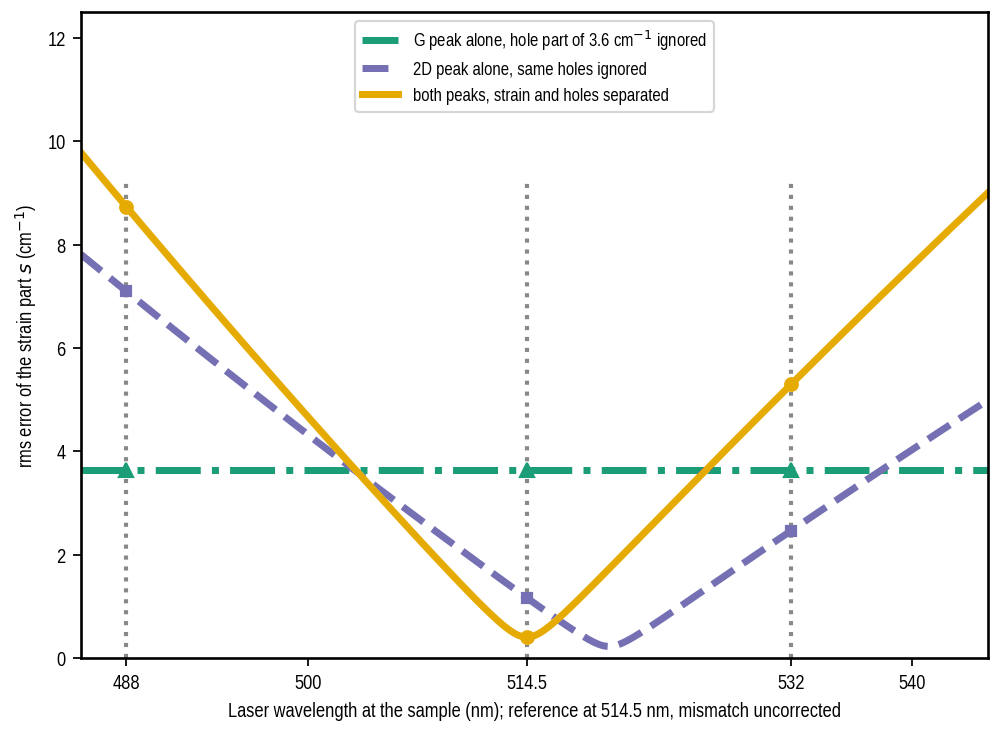

Hi Amina,

My advice is to re-measure the neutral, unstrained graphene reference with your 532 nm laser before you extract any strain.

The graph estimates the error in $s$, the strain part of the Raman G-peak shift, when the reference was taken at 514.5 nm and nobody corrects for the difference. It assumes your flake's hole doping (3.6 cm⁻¹ of G shift), a reading error of 0.5 cm⁻¹ per peak and rough typical peak sensitivities.

Go along the three dotted lines and pick the lowest marker on each. The winner changes every time: G alone at 488 nm, both peaks at 514.5 nm, 2D alone at 532 nm. G alone never notices the laser, but it always counts the holes as strain. Using both peaks removes the holes, but it takes any false 2D shift at face value.

So why not just use 2D alone at 532 nm? Look at where the dashed curve bottoms out, near 520 nm. There the photon energy is about 0.025 eV below the reference. The 2D peak moves by roughly 100 cm⁻¹ per eV, so the laser lowers it by 2.5 cm⁻¹. Your holes raise it by 0.7 × 3.6 ≈ 2.5 cm⁻¹. The two mistakes cancel. At 532 nm the holes still offset part of the laser shift, which is why 2D alone wins there. On a flake with fewer holes, the dip would slide towards 514.5 nm and your error would grow.

Now compare the square on the 532 nm line with the strain part we expect, about −1.6 cm⁻¹. Even the best of the three methods has an error larger than the signal.

With a reference taken at 532 nm, the mismatch vanishes. Use both peaks then, and take your error bar from the bottom of the solid curve: it is small enough to show that the flake is stretched.

Best,
Mateus